# Solder robbing between two connected equal bumps

Two molten bumps pinned on circular pads of radius $a$ and joined by a thin liquid channel exchange solder until their pressures agree. Under the premises below, they share the solder equally and stably if the mean volume per bump does not exceed that of a hemisphere, $2\pi a^3/3$. Above that volume one bump grows at the expense of the other, and the transfer stops when the two bumps are complementary parts of one sphere.

## 1. Premises

1. **Pads.** The two pads are circles of equal radius $a$ in one plane. Each contact line stays pinned at its pad edge at every volume considered. The top of each bump is free and touches no second substrate.
2. **Liquid.** The solder is fully molten and incompressible. Its total volume is constant, and its surface tension $\gamma$ is uniform and constant. Pressures $p$ are measured relative to the surrounding gas.
3. **Shape.** Gravity and inertia are omitted, and the pressure inside each bump is uniform at every instant. Each free surface is smooth, axisymmetric and undisturbed by the mouth of the channel.
4. **Channel.** The channel has a fixed shape, so its volume and surface energy are constant. It carries a volume flow $(p_1-p_2)/Z$ from bump 1 to bump 2, where the hydraulic resistance $Z$ is a positive constant.

A state is called stable if the flow undoes any sufficiently small transfer of solder between the bumps.

## 2. Volume and pressure of one bump

By the Young–Laplace law, a uniform pressure gives a surface of constant mean curvature. An axisymmetric surface of this kind that closes smoothly on its axis is a spherical cap. Let the cap have height $h$ and radius of curvature $R$.

At depth $z$ below the apex, the cross-section is a circle of radius $\rho$ with $\rho^2=2Rz-z^2$. Pinning requires $\rho=a$ at $z=h$, so

$$R=\frac{a^2+h^2}{2h}. \tag{1}$$

Summing the circular slices gives the volume, and the area formula for a spherical zone gives the free surface:

$$V=\int_0^h\pi\rho^2\,dz=\frac{\pi h}{6}\,(3a^2+h^2),\qquad A=2\pi Rh=\pi(a^2+h^2). \tag{2}$$

The contact angle $\theta$, measured through the liquid, obeys $\cos\theta=1-h/R$. With (1) this becomes $\tan(\theta/2)=h/a$.

Now scale the height by the pad radius and the volume by the hemispherical volume $V_h=2\pi a^3/3$:

$$x=\frac{h}{a},\qquad v=\frac{V}{V_h}=\frac{x(3+x^2)}{4}. \tag{3}$$

The volume rises strictly with $x$, so each volume belongs to one cap, and $x=v=1$ is the hemisphere. The identity $\sinh 3\varphi=3\sinh\varphi+4\sinh^3\varphi$ inverts (3):

$$x(v)=2\sinh\left[\tfrac13\operatorname{arsinh}(2v)\right]. \tag{4}$$

The Laplace pressure $2\gamma/R$ follows from (1):

$$p=\frac{2\gamma}{a}\,P,\qquad P=\frac{2x}{1+x^2}. \tag{5}$$

Dividing $dp/dx=(4\gamma/a)(1-x^2)/(1+x^2)^2$ by $dV/dx=\pi a^3(1+x^2)/2$ gives the response of the pressure to added solder:

$$\frac{dp}{dV}=\frac{8\gamma}{\pi a^4}\,\frac{1-x^2}{(1+x^2)^3}. \tag{6}$$

Adding solder therefore raises the pressure of a cap lower than a hemisphere and lowers the pressure of a taller one. The hemisphere has the highest pressure, $2\gamma/a$.

## 3. Flow between the bumps

Let $\bar v$ be the mean scaled volume, which is constant by premises 2 and 4. A single variable, the imbalance $u$, then describes the pair:

$$v_1=\bar v+u,\qquad v_2=\bar v-u,\qquad |u|\le\bar v.$$

Bump 1 loses what the channel carries away, so

$$V_h\frac{du}{dt}=-\frac{p_1-p_2}{Z}. \tag{7}$$

The wetted pad areas and the channel do not change. Apart from a constant, the surface energy is thus

$$E=\gamma(A_1+A_2)=\pi\gamma a^2\,(2+x_1^2+x_2^2). \tag{8}$$

From (2), $\gamma\,dA/dV=4\gamma h/(a^2+h^2)$, which is the pressure (5). Hence $dE/du=V_h(p_1-p_2)$, and (7) gives

$$\frac{dE}{dt}=-\frac{(p_1-p_2)^2}{Z}\le 0. \tag{9}$$

The pair moves downhill on the curve $E(u)$ until the pressures agree. The stable states are the strict local minima of that curve.

## 4. The two kinds of equilibrium

Putting the two pressures (5) over a common denominator gives

$$p_1-p_2=\frac{4\gamma}{a}\,\frac{(x_1-x_2)(1-x_1x_2)}{(1+x_1^2)(1+x_2^2)}. \tag{10}$$

The flow vanishes when either factor in the numerator does:

- **Equal sharing:** $x_1=x_2=x_0$, where $x_0=x(\bar v)$. This state exists at every volume.
- **Unequal sharing:** $x_1x_2=1$ with $x_1\ne x_2$. One bump is taller than a hemisphere and the other is lower.

## 5. Small disturbances of equal sharing

To first order in $u$, the pressure difference is $p_1-p_2=2V_h\,u\,dp/dV$, with the derivative taken at $x_0$. Inserting this and (6) into (7) gives

$$\frac{du}{dt}=\sigma u,\qquad \sigma=-\frac{2}{Z}\frac{dp}{dV}=\frac{16\gamma}{\pi a^4Z}\,\frac{x_0^2-1}{(1+x_0^2)^3}. \tag{11}$$

For $\bar v<1$ we have $x_0<1$ and $\sigma<0$. The fuller bump has the higher pressure and returns its excess.

For $\bar v>1$ we have $x_0>1$ and $\sigma>0$. The fuller bump has the lower pressure and draws in more solder, so the imbalance grows as $e^{\sigma t}$. This is solder robbing.

At $\bar v=1$ the rate vanishes, and stability has to be decided from the full energy.

## 6. Disturbances of any size

Introduce the sum $s=x_1+x_2$ and the product $q=x_1x_2$. Since $x_1^3+x_2^3=s^3-3sq$, the condition $v_1+v_2=2\bar v$ becomes

$$s^3-3s(q-1)=8\bar v,\qquad\text{or}\qquad q=1+\frac{s^3-8\bar v}{3s}. \tag{12}$$

The squared height difference, $s^2-4q$, is then

$$(x_1-x_2)^2=\frac{32\bar v}{3s}-\frac{s^2}{3}-4. \tag{13}$$

The left side rises strictly with $|u|$, because one bump gets taller while the other gets lower. The right side falls strictly with $s$. Therefore **$s$ decreases as the imbalance grows**.

The largest value of $s$ is $s_0=2x_0$, at equal sharing. The smallest value, $s_e$, is reached when one pad is empty and $q=0$. Equations (3) and (12) give, at these two ends,

$$s_0^3-8\bar v=6x_0(x_0^2-1),\qquad s_e^3-8\bar v=-3s_e<0. \tag{14}$$

Next substitute $x_1^2+x_2^2=s^2-2q$ and (12) into the energy (8):

$$E=\frac{\pi\gamma a^2}{3}\left(s^2+\frac{16\bar v}{s}\right),\qquad \frac{dE}{ds}=\frac{2\pi\gamma a^2}{3}\,\frac{s^3-8\bar v}{s^2}. \tag{15}$$

The slope has the sign of $s^3-8\bar v$, so (14) separates two cases.

**Case $\bar v\le1$.** Here $s_0^3\le8\bar v$, and $dE/ds<0$ for every $s<s_0$. The energy rises strictly with $|u|$. Equal sharing is the single minimum, and by (9) the pair approaches it from any initial division. This includes the hemisphere, $\bar v=1$.

**Case $\bar v>1$.** Here $s_e^3<8\bar v<s_0^3$. As $|u|$ grows from zero, the energy falls until $s^3=8\bar v$ and rises after that. Equal sharing is a local maximum between two mirror-image minima. A downhill motion cannot cross this maximum, so the bump that starts with more solder ends as the larger one.

The two cases together give the criterion:

$$\boxed{\text{Equal sharing is stable if and only if the volume per bump satisfies } V\le\frac{2\pi a^3}{3}.} \tag{16}$$

The criterion contains neither $\gamma$ nor $Z$. These two quantities set the speed of the transfer through (7).

## 7. Where the robbing stops

For $\bar v>1$ define $r=\bar v^{1/3}$. At the minima $s=2r$, and (12) gives $q=1$, the unequal equilibrium of Section 4. The scaled heights are thus the roots of $x^2-2rx+1=0$:

$$h_\pm=a\left(r\pm\sqrt{r^2-1}\right),\qquad \Delta h=h_+-h_-=2a\sqrt{\bar v^{2/3}-1}. \tag{17}$$

Because $h_+h_-=a^2$, the smaller bump keeps a positive height at any finite volume.

Both roots satisfy $1+x^2=2rx$, so (1) gives both bumps the radius of curvature $R=ar$ and the pressure $2\gamma/(ar)$. Their heights add up to the diameter $2ar$. The bumps are therefore the two pieces of one sphere cut by a plane, and their contact angles add up to $\pi$.

From (3), $v_+-v_-=(x_+-x_-)(3+s^2-q)/4$. The final imbalance is half of this:

$$u_*=\left(r^2+\tfrac12\right)\sqrt{r^2-1}. \tag{18}$$

For a small overfill, $\bar v=1+\varepsilon$, equation (17) gives $\Delta h\simeq a\sqrt{8\varepsilon/3}$ to leading order. The height mismatch starts from zero at the threshold and grows as the square root of the excess volume.

A fork opens at the hemisphere, $\bar v=1$, when the final heights $h/a$ of the two bumps are plotted against the mean volume. Below it both bumps follow the equal-sharing height (4), which continues beyond the fork as an unstable state. Above it they follow the two branches (17), so adding solder to the pair makes the large bump taller and the small bump lower.

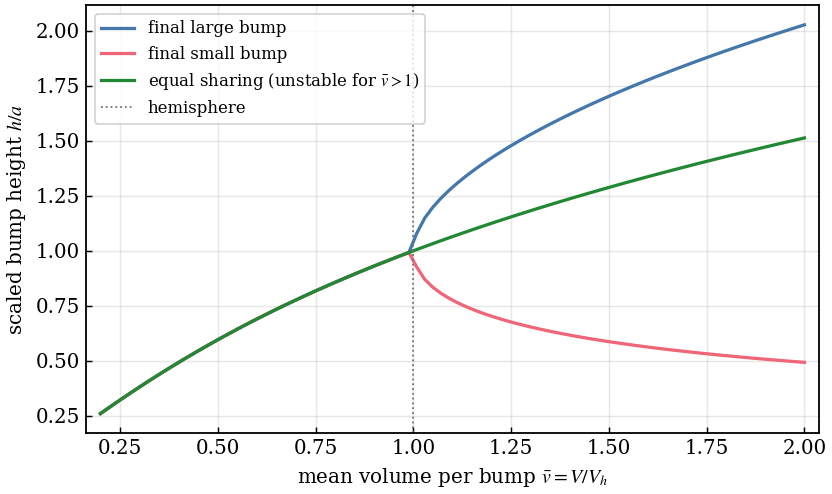

Separating the variables in (7) gives the time needed to pass from an imbalance $u_i$ to an imbalance $u_f$, with $0<u_i<u_f<u_*$:

$$t=\frac{ZV_ha}{2\gamma}\int_{u_i}^{u_f}\frac{du}{P(\bar v-u)-P(\bar v+u)}. \tag{19}$$

Here $P(v)$ means (5) evaluated at the height (4).

## 8. Illustration: Au–Sn bumps on a common gold track

Take two Au–Sn bumps on pads of radius 25 µm, connected by a gold track that the solder has wetted. The mean liquid volume per bump equals that of a cylinder covering the pad to a thickness $H$ of 20 µm. Then $V=\pi a^2H$ and $\bar v=3H/(2a)$, so criterion (16) reads

$$H\le\frac{2a}{3}.$$

The limiting thickness is 16.7 µm. The chosen deposit has $\bar v$ = 1.20, so equal sharing is unstable.

For the pressures and times, assume a model melt with a surface tension of 0.5 N/m and a Newtonian viscosity $\eta$ of 0.002 Pa·s. Represent the wetted track by a round tube with an assumed radius $b$ of 2 µm and an assumed length $L$ of 100 µm. For fully developed laminar flow, the Hagen–Poiseuille law gives $Z=8\eta L/(\pi b^4)$. The pressures and times below belong to this model, while the volumes, heights and angles follow from the pad radius and the solder volume.

| Quantity | Equal sharing (unstable) | Final large bump | Final small bump |
|---|---|---|---|
| Volume in units of $V_h$ | 1.200 | 1.786 | 0.614 |
| Height (µm) | 28.1 | 35.6 | 17.6 |
| Contact angle (degrees) | 96.7 | 109.8 | 70.2 |
| Pressure (kPa) | 39.7 | 37.6 | 37.6 |

By (11), a small imbalance grows by a factor $e$ in 0.21 s. Suppose that one bump starts 1 % above the mean volume and the other starts the same amount below it. By (19), the imbalance reaches 90 % of its final value after 0.95 s in the molten state.

In the final state the large bump holds 74.4 % of the solder in the pair, and the heights differ by 18.0 µm. Equal sharing becomes stable if the deposit is thinned to $2a/3$ or less on the same pads. It also becomes stable if the same solder volume is placed on pads of radius at least $a\,\bar v^{1/3}$, which is 26.6 µm.